# Number conservation and the current through an AlGaAs barrier

## Statement

Let $\psi(\mathbf r)$ be the field operator of one spin component of a Bose or Fermi field, with

$$[\psi(\mathbf r),\psi^\dagger(\mathbf r')]_\mp=\delta(\mathbf r-\mathbf r'),\qquad n=\psi^\dagger\psi,\qquad N=\int n\,d^3r ,$$

where the upper sign (commutator) is for bosons and the lower (anticommutator) for fermions. The Hamiltonian is

$$H=\int\Big(\frac{\hbar^2}{2m}\nabla\psi^\dagger\!\cdot\!\nabla\psi+V n\Big)d^3r+W[n],$$

with a real local potential $V(\mathbf r)$ and a Hermitian interaction $W$ built from density operators. No vector potential acts, and fields vanish at the boundary wherever an integral over all space is taken. Then:

1. $[N,\psi]=-\psi$, so $e^{-i\alpha N}\psi\,e^{i\alpha N}=e^{i\alpha}\psi$: the number operator generates the phase rotation.
2. $H$ is invariant under this rotation, which is equivalent to $[H,N]=0$.
3. Locally, $\partial_t n+\nabla\cdot\mathbf j=0$ with
$$\mathbf j=\frac{\hbar}{2mi}\big(\psi^\dagger\nabla\psi-(\nabla\psi^\dagger)\psi\big).$$
4. A Hermitian one-body potential $V_{\rm nl}$ that does not commute with $\mathbf r$ leaves $[H,N]=0$ intact, but the one-particle velocity becomes
$$\mathbf v=\frac{\mathbf p}{m}+\frac{i}{\hbar}[V_{\rm nl},\mathbf r].$$

## The question and its answers

A model AlGaAs barrier of width $L=$ 5 nm lies between two GaAs layers, centred at $z=0$. The model takes an assumed barrier height $U_0=$ 0.3 eV and, in all layers, an assumed electron mass of 0.07 free-electron masses. One electron mode of energy $E=$ 0.1 eV arrives from the left at normal incidence. Its net current $J$, counted positive towards $+z$, is quoted relative to the incident current $J_0=n_0\hbar k/m$, where $n_0$ is the density of the incident wave and $k=\sqrt{2mE}/\hbar$.

How does $J$ respond when one condition is changed and the others are kept?

| Change | Response | $J/J_0$ |
|---|---|---|
| none | reference | 0.00826 |
| (a) phase of the whole field rotated by $\alpha$ | none | 0.00826 |
| (b) width raised to 6 nm | falls | 0.00246 |
| (c) equal coherent beam added from the right, phase $\varphi=\pi/6$ | rises | 0.0905 |
| (d) barrier mass raised to an assumed 0.1 free-electron masses | falls | 0.00277 |

A fifth change, (e), switches on a density–density interaction between electrons on the two sides. For a given state at a given instant it leaves the current unchanged.

## Proof of the statement

**Number and phase.** For both statistics, $[n(\mathbf r'),\psi(\mathbf r)]=-\delta(\mathbf r-\mathbf r')\psi(\mathbf r)$. Integration over $\mathbf r'$ gives $[N,\psi]=-\psi$. With $\psi_\alpha=e^{-i\alpha N}\psi e^{i\alpha N}$ this means $d\psi_\alpha/d\alpha=i\psi_\alpha$, hence $\psi_\alpha=e^{i\alpha}\psi$.

Each term of $H$ contains as many factors $\psi^\dagger$ as $\psi$, so the phases cancel and $e^{-i\alpha N}He^{i\alpha N}=H$. The derivative at $\alpha=0$ is $[H,N]=0$. Conversely, $[H,N]=0$ makes the rotated $H$ independent of $\alpha$.

**Continuity.** Densities at different points commute, so $Vn$ and $W[n]$ commute with $n(\mathbf r)$. The kinetic term $K$ remains, with

$$[\psi,K]=-\frac{\hbar^2}{2m}\nabla^2\psi,\qquad[\psi^\dagger,K]=\frac{\hbar^2}{2m}\nabla^2\psi^\dagger .$$

Therefore

$$\partial_t n=\frac{1}{i\hbar}[n,K]=-\frac{\hbar}{2mi}\big(\psi^\dagger\nabla^2\psi-(\nabla^2\psi^\dagger)\psi\big)=-\nabla\cdot\mathbf j .$$

**Velocity.** Write $\hat A=\int\psi^\dagger A\psi\,d^3r$ for a one-body operator $A$. For both statistics $[\hat A,\hat B]=\widehat{[A,B]}$. Since $N=\hat 1$, it commutes with $\hat V_{\rm nl}$. For $\hat{\mathbf r}=\int\mathbf r\,n\,d^3r$, which commutes with $V$ and $W$,

$$\frac{d\hat{\mathbf r}}{dt}=\frac{i}{\hbar}[H,\hat{\mathbf r}]=\int\psi^\dagger\Big(\frac{\mathbf p}{m}+\frac{i}{\hbar}[V_{\rm nl},\mathbf r]\Big)\psi\,d^3r .$$

By the continuity equation and a partial integration, the left side is also the space integral of the full current. This proves item 4.

## The current in the barrier

For one occupied mode $\phi(z)$ the expectation value of the current is $J=(\hbar/m)\,\mathrm{Im}(\phi^*\phi')$. In a stationary state $\partial_t\langle n\rangle=0$, so $J$ has the same value at every plane, inside the barrier as well as outside.

Let the barrier mass be $m_b$, with $m_b=m$ in all cases but (d), and define

$$\kappa=\frac{\sqrt{2m_b(U_0-E)}}{\hbar},\qquad \gamma=\frac{\kappa m}{k m_b}.$$

With the kinetic operator $p\,\frac{1}{2m(z)}\,p$, both $\phi$ and $\phi'/m(z)$ are continuous. For $z>L/2$, the even and odd solutions have the form $e^{-ikz}+s\,e^{ikz}$. Inside they are proportional to $\cosh\kappa z$ and $\sinh\kappa z$. Matching at $z=L/2$ gives

$$s_{e,o}\,e^{ikL}=\frac{1-iq_{e,o}}{1+iq_{e,o}},\qquad q_e=\gamma\tanh\frac{\kappa L}{2},\quad q_o=\gamma\coth\frac{\kappa L}{2}.$$

Half the sum of the two solutions is a wave incident from the right alone. Its reflection and transmission amplitudes are $r=(s_e+s_o)/2$ and $t=(s_e-s_o)/2$, and by mirror symmetry they also hold for incidence from the left. Hence

$$t\,e^{ikL}=\frac{2i\gamma/\sinh\kappa L}{D},\qquad r\,e^{ikL}=\frac{1+\gamma^2}{D},\qquad D=1-\gamma^2+2i\gamma\coth\kappa L ,$$

and with $T=|t|^2$, $R=|r|^2=1-T$,

$$\frac1T=1+G\sinh^2\kappa L,\qquad G=\frac{(1+\gamma^2)^2}{4\gamma^2},\qquad t^*r=-i\sqrt{TR}.$$

For incidence from the left alone, $J/J_0=1-R=T$. The reference barrier has $\kappa=$ 0.606 nm$^{-1}$ and $T=$ 0.00826.

## Proof of the responses

### (a) Rotating the phase of the whole field

**Reasoning.** The current contains one $\psi^\dagger$ and one $\psi$. A constant phase cancels between them, so the response is zero.

**Calculation.** Replacing $\phi$ by $e^{i\alpha}\phi$ gives $\mathrm{Im}(e^{-i\alpha}\phi^*e^{i\alpha}\phi')=\mathrm{Im}(\phi^*\phi')$.

### (b) Widening the barrier

**Reasoning.** Because $J$ is uniform, it can be read at the exit plane. For $e^{2\kappa L}\gg1$ and $T\ll1$, an added width $\Delta L$ multiplies the exit amplitude by $e^{-\kappa\Delta L}$ in magnitude. The current falls by the factor $e^{-2\kappa\Delta L}=$ 0.297 at every plane. What is no longer transmitted must be reflected, since number is conserved.

**Calculation.** The full formula gives $T=$ 0.00246, which is 0.298 times the reference value and agrees with the estimate within one percent. The reflected fraction rises by $\Delta R=-\Delta T=$ 0.00579.

### (c) Adding a coherent beam from the right

The incoming waves are now $e^{ikz}$ from the left and $e^{i\varphi}e^{-ikz}$ from the right, superposed in one occupied mode.

**Reasoning.** Taken separately, the two beams carry $+T$ and $-T$, which cancel. What remains is interference. Reflection at $z=0$ turns the incoming pair into $e^{i\varphi}\big(e^{ikz}+e^{-i\varphi}e^{-ikz}\big)$. By (a) the common factor has no effect, so reflection amounts to $\varphi\to-\varphi$. It also reverses the current, hence $J$ is odd in $\varphi$.

For the sign, write the wave inside as $Ae^{-\kappa z}+Be^{\kappa z}$, which gives

$$J=\frac{2\hbar\kappa}{m}\,\mathrm{Im}(A^*B).$$

In a thick barrier $A$ stems from the left beam and $B$ from the right one, with the same complex factor by mirror symmetry. Thus $J\propto\sin\varphi$ with a positive coefficient. The size is of first order in $e^{-\kappa L}$, whereas $T$ is of second order, so the current should rise.

**Calculation.** The outgoing amplitude on the right is $t+re^{i\varphi}$, and the incoming one has unit magnitude:

$$\frac{J}{J_0}=|t+re^{i\varphi}|^2-1=2\,\mathrm{Re}(t^*r\,e^{i\varphi})=2\sqrt{TR}\,\sin\varphi .$$

At $\varphi=\pi/6$ this is 0.0905, larger than the reference current by a factor of 11.0. At $\varphi=-\pi/6$ the current has the same size and flows towards $-z$.

How does the gain from the second beam depend on the barrier width? The plot shows $J/J_0$ on a logarithmic scale against $L$, for the left beam alone and for both beams at $\varphi=\pi/6$, with $E=$ 0.1 eV, $U_0=$ 0.3 eV and a mass of 0.07 free-electron masses in all layers. Both currents fall as the barrier widens, but in thick barriers the logarithm of the two-beam current falls only half as steeply, as expected for first order in $e^{-\kappa L}$ against second, so the gain grows with $L$.

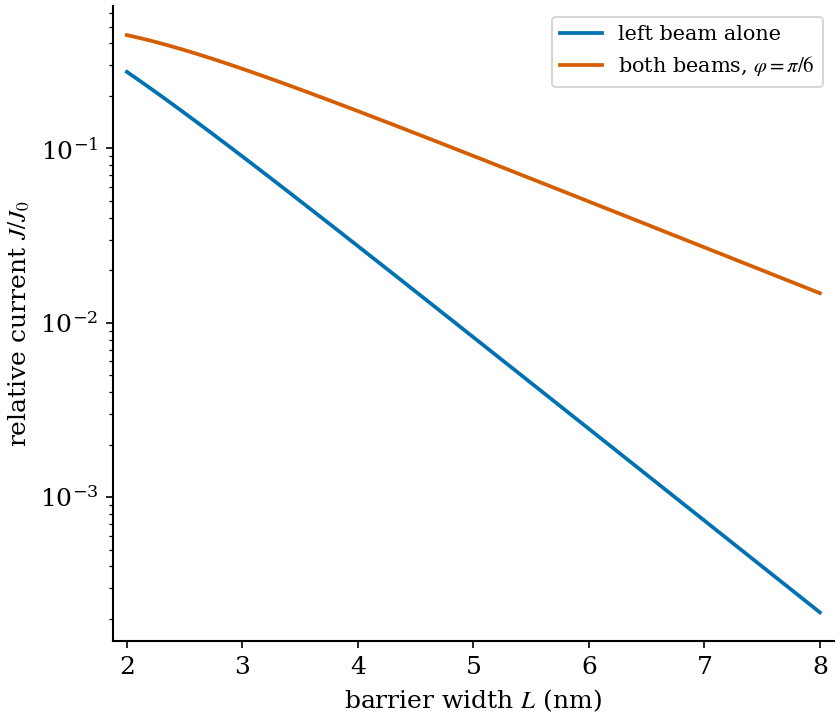

### (d) Raising the mass in the barrier

The change of mass is a potential that does not commute with position:

$$V_{\rm nl}=\tfrac12\,p\,g(z)\,p,\qquad g=\frac1{m_b}-\frac1m\ \text{inside},\quad g=0\ \text{outside}.$$

It adds the velocity $\frac{i}{\hbar}[V_{\rm nl},z]=\frac12(pg+gp)$.

**Reasoning.** At fixed $E$, $U_0$ and $L$, $\kappa$ grows by the factor $\sqrt{m_b/m}$. Since $\sinh x/x$ increases with $x$, $\sinh^2\kappa L$ grows by at least $m_b/m=$ 1.43. The prefactor $G$ can fall at most from its reference value 1.12 to its minimum 1. The growth wins, so $T$ falls.

Inside the barrier $g<0$, so the added velocity carries a current opposite to $J$. The part computed with $m$ alone must exceed $J$ by the same amount, because the sum is uniform.

**Calculation.** The formula gives $T=$ 0.00277, or 0.336 times the reference value. The continuity equation for the changed Hamiltonian has the current

$$J=\Big(\frac{\hbar}{m}+\hbar g\Big)\mathrm{Im}(\phi^*\phi')=\frac{\hbar}{m(z)}\mathrm{Im}(\phi^*\phi').$$

Inside the barrier the first part is $(m_b/m)J=$ 1.43 $J$, and the part from $V_{\rm nl}$ is $(1-m_b/m)J=$ −0.429 $J$. Leaving out the second part would suggest a source of electrons at the entrance plane and a sink at the exit plane.

### (e) Switching on an interaction

**Reasoning.** A density–density interaction commutes with the density at each point, so it cannot add a term to the current operator.

**Calculation.** Take one fermion mode $a$ on the left and one, $b$, on the right, coupled through the barrier with $\tau>0$:

$$H=-\tau(a^\dagger b+b^\dagger a)+U\,n_an_b .$$

From $[b,n_b]=b$ and $[b^\dagger,n_b]=-b^\dagger$,

$$\frac{dn_b}{dt}=\frac{i}{\hbar}[H,n_b]=\frac{i\tau}{\hbar}(b^\dagger a-a^\dagger b)=-\frac{dn_a}{dt}.$$

The strength $U$ has dropped out, and $n_a+n_b$ stays constant. For one electron with amplitudes $1/\sqrt2$ in $a$ and $e^{i\varphi}/\sqrt2$ in $b$, the current from left to right is $(\tau/\hbar)\sin\varphi$, with the same sign and phase dependence as in (c).